# Solution key: layer moduli from the effective stiffness of a dielectric stack

## Problem

A periodic model stack consists of porous SiCOH layers (index $d$), each 80 nm thick, alternating with SiCN caps (index $c$), each 20 nm thick. It contains no metal. The layers are flat, perfectly bonded, linear elastic and isotropic. The stack normal is axis 3, and shear strains are engineering strains.

The effective stiffnesses below were made up for this exercise, as a measurement would yield them, and rounded to two decimals.

| Stiffness | Value (GPa) |
|---|---|
| $C_{66}^*$ | 10.40 |
| $C_{44}^*$ | 3.68 |
| $C_{33}^*$ | 12.81 |
| $C_{13}^*$ | 5.03 |
| $C_{11}^*$ | 28.83 |

Each value has an independent standard uncertainty $u=$ 0.02 GPa, rounding included. The thicknesses are taken as exact. Find the shear modulus $G$, the longitudinal modulus $M$ and Poisson's ratio $\nu$ of both materials, with their uncertainties.

## Solution

### 1. Effective stiffness

Let $\langle\cdot\rangle$ be the thickness average. Under a uniform macroscopic load the strains $\varepsilon_{11},\varepsilon_{22},\gamma_{12}$ and the stresses $\sigma_{33},\sigma_{13},\sigma_{23}$ are the same in every layer. For layers that are transversely isotropic about axis 3,

$$\varepsilon_{33}=\frac{\sigma_{33}}{C_{33}}-\frac{C_{13}}{C_{33}}(\varepsilon_{11}+\varepsilon_{22}),\qquad \gamma_{13}=\frac{\sigma_{13}}{C_{44}},\qquad \sigma_{12}=C_{66}\gamma_{12}.$$

Averaging these and solving for the stresses gives

$$C_{33}^*=\frac1{\langle 1/C_{33}\rangle},\quad C_{13}^*=\frac{\langle C_{13}/C_{33}\rangle}{\langle 1/C_{33}\rangle},\quad C_{44}^*=\frac1{\langle 1/C_{44}\rangle},\quad C_{66}^*=\langle C_{66}\rangle .$$

Eliminating $\varepsilon_{33}$ from $\sigma_{11}$ before averaging gives

$$C_{11}^*=\left\langle C_{11}-\frac{C_{13}^2}{C_{33}}\right\rangle+\frac{\langle C_{13}/C_{33}\rangle^2}{\langle 1/C_{33}\rangle}.$$

In an isotropic layer $C_{11}=C_{33}=M$, $C_{44}=C_{66}=G$ and $C_{13}=M-2G$.

### 2. Shear moduli: two candidates

The thickness fractions are $f_d=$ 0.800 and $f_c=$ 0.200. Eliminating $G_c=(C_{66}^*-f_dG_d)/f_c$ from the two shear averages leaves

$$f_dG_d^2-\left[C_{66}^*+(f_d-f_c)C_{44}^*\right]G_d+f_dC_{66}^*C_{44}^*=0 .$$

Both roots give positive moduli:

- Candidate I: $G_d=$ 3.00 GPa, $G_c=$ 40.0 GPa.
- Candidate II: $G_d=$ 12.8 GPa, $G_c=$ 0.957 GPa.

The two curves cross twice, once at each candidate. Each curve gives the $G_d$ that one shear average requires for a given $G_c$, with $C_{66}^*=$ 10.40 GPa, $C_{44}^*=$ 3.68 GPa and $f_d=$ 0.800 held fixed.

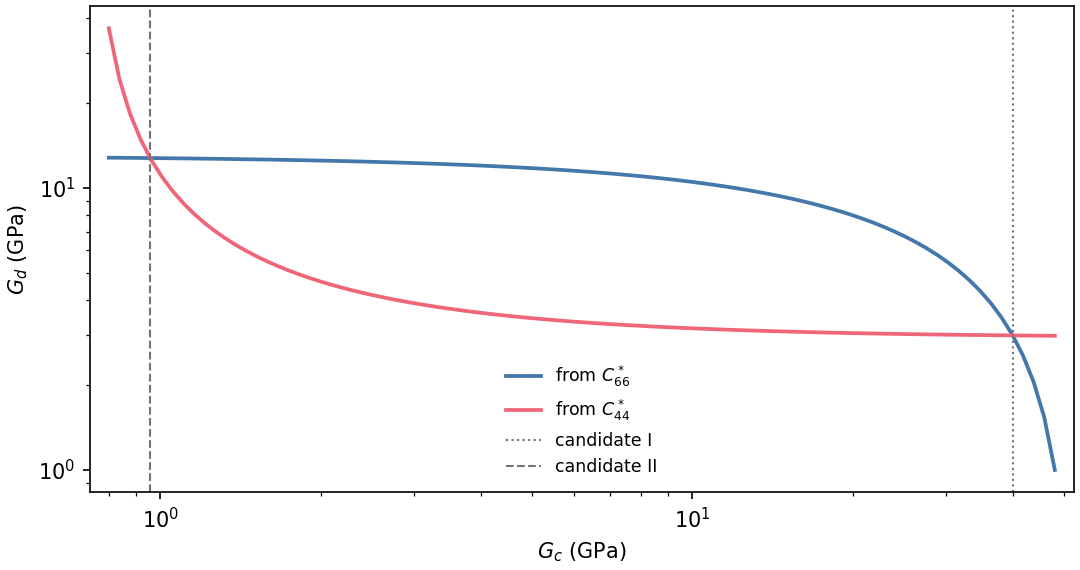

### 3. Longitudinal moduli

Define

$$S=\langle 1/M\rangle=\frac1{C_{33}^*},\qquad T=\langle G/M\rangle=\frac12\left(1-\frac{C_{13}^*}{C_{33}^*}\right).$$

These are two linear equations for $1/M_d$ and $1/M_c$, so

$$M_d=\frac{f_d(G_c-G_d)}{G_cS-T},\qquad M_c=\frac{f_c(G_c-G_d)}{T-G_dS}.$$

- Candidate I: $M_d=$ 10.5 GPa, $M_c=$ 106 GPa.
- Candidate II: $M_d=$ 41.2 GPa, $M_c=$ 3.41 GPa.

In both candidates $G>0$ and $M>4G/3$ in each layer, so elastic stability does not decide between them.

### 4. The fifth value decides

In each layer $(G-G_d)(G-G_c)=0$, hence $\langle G^2/M\rangle=(G_d+G_c)T-G_dG_cS$. The formula for $C_{11}^*$ becomes

$$C_{11}^*=4C_{66}^*-4\left[(G_d+G_c)T-G_dG_cS\right]+\frac{(C_{13}^*)^2}{C_{33}^*}.$$

Candidate I predicts 28.8 GPa and candidate II 30.7 GPa. To weigh the misfits, the data errors must be carried through.

### 5. Error propagation

All errors are treated to first order. Differentiating the two shear averages and solving for the changes gives, with $Q=G_c^2-G_d^2$,

$$dG_d=\frac{G_d^2}{f_dQ}\left[\frac{G_c^2\,dC_{44}^*}{(C_{44}^*)^2}-dC_{66}^*\right],\qquad dG_c=\frac{G_c^2}{f_cQ}\left[dC_{66}^*-\frac{G_d^2\,dC_{44}^*}{(C_{44}^*)^2}\right].$$

The predicted $C_{11}^*$ then changes by

$$\begin{aligned}dC_{11}^*={}&4\,dC_{66}^*-4(T-G_cS)\,dG_d-4(T-G_dS)\,dG_c\\&-\frac{(C_{13}^*+2G_d)(C_{13}^*+2G_c)}{(C_{33}^*)^2}\,dC_{33}^*+\frac{2(G_d+G_c+C_{13}^*)}{C_{33}^*}\,dC_{13}^* .\end{aligned}$$

Inserting $dG_d$ and $dG_c$ collects one coefficient per datum. For independent errors, the uncertainty is $u$ times the root of the sum of squared coefficients. Adding the variance $u^2$ of the measured $C_{11}^*$ gives the uncertainty of the misfit:

| Candidate | Measured minus predicted (GPa) | Uncertainty (GPa) |
|---|---|---|
| I | 0.0254 | 0.285 |
| II | −1.89 | 0.0893 |

The misfit of I is smaller than its uncertainty; that of II exceeds five times its uncertainty. Candidate II is rejected.

For the longitudinal moduli, differentiate $S$ and $T$ and put

$$dX=dT-\frac{f_d}{M_d}dG_d-\frac{f_c}{M_c}dG_c .$$

Then

$$dM_d=-\frac{M_d^2(G_c\,dS-dX)}{f_d(G_c-G_d)},\qquad dM_c=-\frac{M_c^2(dX-G_d\,dS)}{f_c(G_c-G_d)},$$

with

$$dS=-\frac{dC_{33}^*}{(C_{33}^*)^2},\qquad dT=\frac{C_{13}^*\,dC_{33}^*}{2(C_{33}^*)^2}-\frac{dC_{13}^*}{2C_{33}^*}.$$

The coefficients for candidate I are:

| | $\partial/\partial C_{66}^*$ | $\partial/\partial C_{44}^*$ | $\partial/\partial C_{33}^*$ | $\partial/\partial C_{13}^*$ |
|---|---|---|---|---|
| $G_d$ | −0.00707 | 0.835 | 0 | 0 |
| $G_c$ | 5.03 | −3.34 | 0 | 0 |
| $M_d$ | −0.0332 | −0.214 | 0.965 | −0.145 |
| $M_c$ | 13.6 | 87.7 | −51.4 | 59.7 |

Poisson's ratio and its error follow from

$$\nu=\frac{M-2G}{2(M-G)},\qquad d\nu=\frac{G\,dM-M\,dG}{2(M-G)^2}.$$

The coefficients of $dM$ and $dG$ are combined datum by datum before squaring, because $M$ and $G$ share the same data errors.

### 6. Result

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $G_d$ (GPa) | 3.00 | 0.0167 |
| $M_d$ (GPa) | 10.5 | 0.0200 |
| $\nu_d$ | 0.300 | 0.00175 |
| $G_c$ (GPa) | 40.0 | 0.121 |
| $M_c$ (GPa) | 106 | 2.37 |
| $\nu_c$ | 0.199 | 0.0113 |

The relative uncertainty of $M_c$ is larger than that of $M_d$. The largest contribution to it comes from $C_{44}^*$, although $M_c$ is a longitudinal modulus: an error in $C_{44}^*$ shifts $G_d$, and with it the small difference $T-G_dS$ that determines $M_c$.